\section*{Resolving two vacancy-cluster lifetimes by Laplace inversion}

\subsection*{Problem}

I consider a positron lifetime spectrum of a model wiring metal that contains two populations of vacancy clusters. Every positron is trapped at $t=0$ and stays in its cluster until it annihilates. I assume the lifetimes $\tau_1=200\,\mathrm{ps}$ for the small clusters and $\tau_2=300\,\mathrm{ps}$ for the large ones, with assumed intensities $I_1=0.5$ and $I_2=0.5$. All numerical results belong to this model.

The spectrum holds $C=1.0 \times 10^{7}$ counts in channels of width $\Delta t=5\,\mathrm{ps}$. With the rates $\lambda_j=1/\tau_j$, the mean number of counts per unit time is
\begin{equation}
y(t)=C\sum_{j=1}^{2} I_j\lambda_j e^{-\lambda_j t}.
\label{eq:spectrum}
\end{equation}
I take the detector response to be instantaneous, the background to be zero and the record to cover $0<t<\infty$, and I treat the channels as a continuum. I assume additive noise of zero mean, independent from channel to channel, with the same variance in every channel:
\begin{equation}
s^2=C\bar\lambda\,\Delta t,\qquad \bar\lambda=\sum_j I_j\lambda_j .
\label{eq:variance}
\end{equation}
Since $y(t)\le C\bar\lambda$, this value is an upper bound on the Poisson variance of each channel. Lifetimes are sought in an assumed window from $\tau_a=100\,\mathrm{ps}$ to $\tau_b=1000\,\mathrm{ps}$, by a linear inversion that makes no use of the number of components.

I want to find (a) the singular values of the Laplace operator, (b) the point at which noise cuts off their spectrum, (c) the smallest resolvable ratio of lifetimes, and (d) the number of counts needed to resolve the two populations.

\subsection*{Solution}

\paragraph{(a) Diagonalisation.}
I choose a reference time $\tau_0$ and set $u=t/\tau_0$, $x=\lambda\tau_0$ and $g=\tau_0y/C$. Equation~\eqref{eq:spectrum} becomes
\begin{equation}
g(u)=(\mathcal{L}f)(u)=\int_0^\infty e^{-xu}f(x)\,dx,\qquad
f(x)=\sum_j I_jx_j\,\delta(x-x_j).
\label{eq:laplace}
\end{equation}
For real $\omega$, the substitution $v=xu$ in Euler's integral for the gamma function gives
\begin{equation}
\int_0^\infty e^{-xu}x^{-1/2+i\omega}\,dx
=\Gamma(\tfrac12+i\omega)\,u^{-1/2-i\omega}.
\label{eq:power}
\end{equation}
Thus $\mathcal{L}$ exchanges the two powers $x^{-1/2\pm i\omega}$, and applying it twice multiplies either one by $|\Gamma(\tfrac12+i\omega)|^2$. The kernel is real and symmetric, so $\mathcal{L}^\dagger\mathcal{L}=\mathcal{L}^2$ on $L^2(0,\infty)$, and the powers are generalised eigenfunctions of $\mathcal{L}^\dagger\mathcal{L}$. The reflection formula $\Gamma(z)\Gamma(1-z)=\pi/\sin\pi z$ at $z=\tfrac12+i\omega$ yields the singular values
\begin{equation}
\sigma(\omega)=|\Gamma(\tfrac12+i\omega)|=\sqrt{\frac{\pi}{\cosh\pi\omega}} .
\label{eq:singular}
\end{equation}

To expand in these powers I put $\xi=\ln x$ and $h(\xi)=x^{1/2}f(x)$. For square-integrable $f$ this map preserves the norm, $\int|h|^2d\xi=\int|f|^2dx$, and it turns the powers into plane waves $e^{i\omega\xi}$. They are therefore complete by Plancherel's theorem. I define the Mellin transforms with opposite signs of $\omega$:
\begin{equation}
\begin{aligned}
F(\omega)&=\int_0^\infty f(x)\,x^{-1/2-i\omega}\,dx=\int_{-\infty}^{\infty}h(\xi)\,e^{-i\omega\xi}\,d\xi,\\
G(\omega)&=\int_0^\infty g(u)\,u^{-1/2+i\omega}\,du .
\end{aligned}
\end{equation}
I insert Eq.~\eqref{eq:laplace} into $G$ and integrate over $u$ first, using Eq.~\eqref{eq:power} with $x$ and $u$ exchanged:
\begin{equation}
G(\omega)=\Gamma(\tfrac12+i\omega)\,F(\omega),\qquad
F(\omega)=\sum_j I_jx_j^{1/2}e^{-i\omega\xi_j}.
\label{eq:diagonal}
\end{equation}
The delta functions in $f$ are not square integrable, but Eq.~\eqref{eq:diagonal} holds for them term by term, because each integral over $u$ converges absolutely. Inversion is now a division by $\Gamma(\tfrac12+i\omega)$. The dimensionless variable $\omega$ is the angular frequency of structure along the axis $\ln\lambda$.

\paragraph{(b) The noise cutoff.}
A channel of width $\Delta u=\Delta t/\tau_0$ holds $Cg\,\Delta u$ counts, so the error $\epsilon$ of $g$ has the variance $s^2/(C\Delta u)^2$ there. In the continuum, $\delta_{kl}/\Delta u$ for channels $k$ and $l$ becomes $\delta(u-u')$. With Eq.~\eqref{eq:variance} I obtain
\begin{equation}
\langle\epsilon(u)\epsilon(u')\rangle=N^2\delta(u-u'),\qquad
N^2=\frac{s^2}{C^2\Delta u}=\frac{\bar\lambda\tau_0}{C}.
\label{eq:noise}
\end{equation}
The transform $E(\omega)$ of $\epsilon$, defined like $G$, then has the covariance
\begin{equation}
\langle E(\omega)E^*(\omega')\rangle
=N^2\int_0^\infty u^{i(\omega-\omega')}\,\frac{du}{u}
=2\pi N^2\,\delta(\omega-\omega').
\end{equation}
After the division, the noise in $h$ has the spectral density $N^2/\sigma^2(\omega)$, which grows with $|\omega|$.

The signal lies in a window of length $\Lambda=\ln(\tau_b/\tau_a)$ on the $\xi$ axis, and its spectral density over that window is $|F|^2/\Lambda$. With $d=\ln(\tau_2/\tau_1)$,
\begin{equation}
|F(\omega)|^2=I_1^2x_1+I_2^2x_2+2I_1I_2\sqrt{x_1x_2}\,\cos\omega d .
\end{equation}
I define $S^2$ as the average of $|F|^2/\Lambda$ over one period in $\omega$, which removes the cosine:
\begin{equation}
S^2=\frac{\tau_0}{\Lambda}\sum_j I_j^2\lambda_j,\qquad
\left(\frac SN\right)^2=\frac{C\sum_j I_j^2\lambda_j}{\Lambda\bar\lambda}.
\label{eq:snr}
\end{equation}
Both $\tau_0$ and $\Delta t$ have cancelled from the ratio. I keep the frequencies at which the signal density exceeds the noise density, $S^2>N^2/\sigma^2$. For $\pi(S/N)^2>1$, Eq.~\eqref{eq:singular} makes this the band $|\omega|<\omega_{\max}$ with
\begin{equation}
\cosh\pi\omega_{\max}=\pi\left(\frac SN\right)^2 .
\label{eq:cutoff}
\end{equation}

The data give $\lambda_1=5\,\mathrm{ns^{-1}}$ and $\lambda_2=3.33\,\mathrm{ns^{-1}}$, hence $\bar\lambda=4.17\,\mathrm{ns^{-1}}$ and $\sum_jI_j^2\lambda_j=2.08\,\mathrm{ns^{-1}}$. The noise is $s=456$ counts per channel, and $\Lambda=2.30$. Equations~\eqref{eq:snr} and \eqref{eq:cutoff} give
\begin{equation}
\left(\frac SN\right)^2=2.17 \times 10^{6},\qquad \omega_{\max}=5.23.
\end{equation}

\paragraph{(c) The resolvable ratio.}
If I transform back with a cutoff $\Omega$, the mean reconstruction is
\begin{equation}
h_\Omega(\xi)=\frac1{2\pi}\int_{-\Omega}^{\Omega}F(\omega)\,e^{i\omega\xi}\,d\omega
=\sum_jI_jx_j^{1/2}K(\xi-\xi_j),\qquad
K(\xi)=\frac{\sin\Omega\xi}{\pi\xi}.
\label{eq:kernel}
\end{equation}
Each lifetime appears as a copy of $K$, with $K(0)=\Omega/\pi$. The Fourier transform of $K$ is one inside the band and zero outside, so Plancherel's theorem gives the overlap of two copies:
\begin{equation}
\int_{-\infty}^{\infty}K(\xi-\xi_1)K(\xi-\xi_2)\,d\xi=K(\xi_1-\xi_2).
\end{equation}
The overlap first vanishes at the separation $\pi/\Omega$, where the centre of each copy falls on the first zero of the other. I call two lifetimes resolved when their separation in $\xi$ is at least this large. Since $|\xi_1-\xi_2|$ is the logarithm of the lifetime ratio, the smallest resolvable ratio at $\Omega=\omega_{\max}$ is
\begin{equation}
R=\exp\!\left(\frac{\pi}{\omega_{\max}}\right)
=\exp\!\left(\frac{\pi^2}{\operatorname{arcosh}[\pi(S/N)^2]}\right)=1.82.
\label{eq:ratio}
\end{equation}
At this signal-to-noise ratio, a longer lifetime must reach $R\tau_1=365\,\mathrm{ps}$ to be resolved from $\tau_1$. The model has $\tau_2/\tau_1=1.50$, which is smaller than $R$, so the two populations are not resolved. Their images have the normalised overlap $K(d)/K(0)=0.402$.

\paragraph{(d) The counts needed.}
Resolution requires a band extending to $\omega_{\mathrm{req}}=\pi/d=7.75$. To find the cost of widening the band at fixed $C$, I integrate the noise density and obtain the variance of the reconstruction:
\begin{equation}
\langle\delta h^2\rangle=\frac1{2\pi}\int_{-\Omega}^{\Omega}\frac{N^2}{\sigma^2(\omega)}\,d\omega
=\frac{N^2\sinh\pi\Omega}{\pi^3}.
\end{equation}
I divide its square root by the height $I_1x_1^{1/2}\Omega/\pi$ of the small-cluster image and use Eq.~\eqref{eq:noise}:
\begin{equation}
\rho(\Omega)=\frac{1}{I_1\Omega}\sqrt{\frac{\bar\lambda\,\sinh\pi\Omega}{\pi C\lambda_1}} .
\end{equation}
This gives $\rho(\omega_{\max})=0.163$ and $\rho(\omega_{\mathrm{req}})=5.74$. In the wider band the root-mean-square noise exceeds the height of the image.

To move the cutoff itself to $\omega_{\mathrm{req}}$, I solve Eqs.~\eqref{eq:snr} and \eqref{eq:cutoff} for the number of counts:
\begin{equation}
C_{\mathrm{req}}=\frac{\Lambda\bar\lambda}{\pi\sum_jI_j^2\lambda_j}\,
\cosh\!\left(\frac{\pi^2}{\ln(\tau_2/\tau_1)}\right)=2.73 \times 10^{10}.
\end{equation}
The reason for this cost follows from Eq.~\eqref{eq:ratio}. Because $\operatorname{arcosh}z-\ln 2z\to0$ as $z\to\infty$, at large $S/N$
\begin{equation}
\ln R\simeq\frac{\pi^2}{\ln[2\pi(S/N)^2]},
\end{equation}
and $(S/N)^2$ is proportional to $C$, so $\ln R$ falls as the reciprocal of a logarithm of the counts. With the assumed noise, window and resolution criterion, lowering the resolvable ratio from $1.82$ to the $1.50$ that separates the two cluster populations takes $2730$ times as many counts as the spectrum holds.

Equation~\eqref{eq:ratio} for the resolvable ratio $R$ is plotted against the number of counts $C$, with the model lifetimes, the intensities and the window $\Lambda=2.30$ held fixed. The curve flattens, so each further decade of counts gains less resolution than the one before. It passes through $R=1.82$ at the $1.0 \times 10^{7}$ counts of the spectrum and falls to the model ratio $\tau_2/\tau_1=1.50$ only at $C_{\mathrm{req}}=2.73 \times 10^{10}$, beyond which the two populations are resolved.

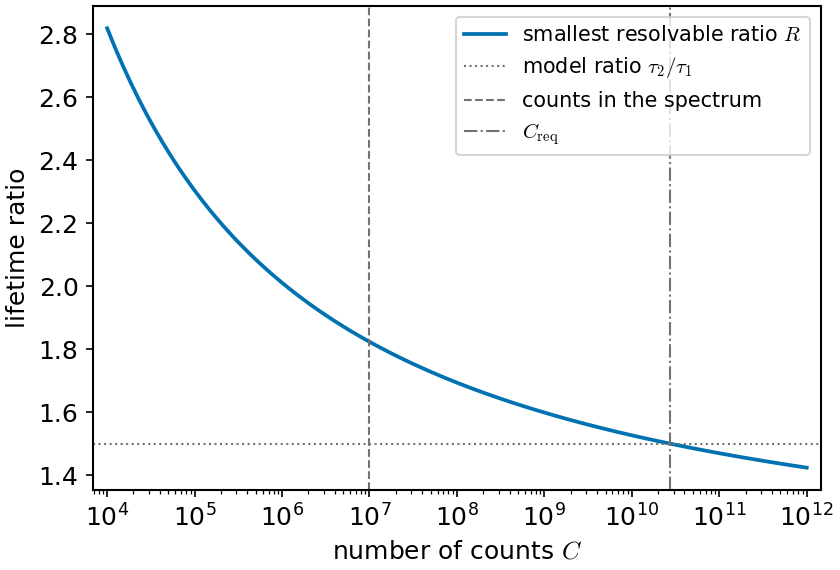

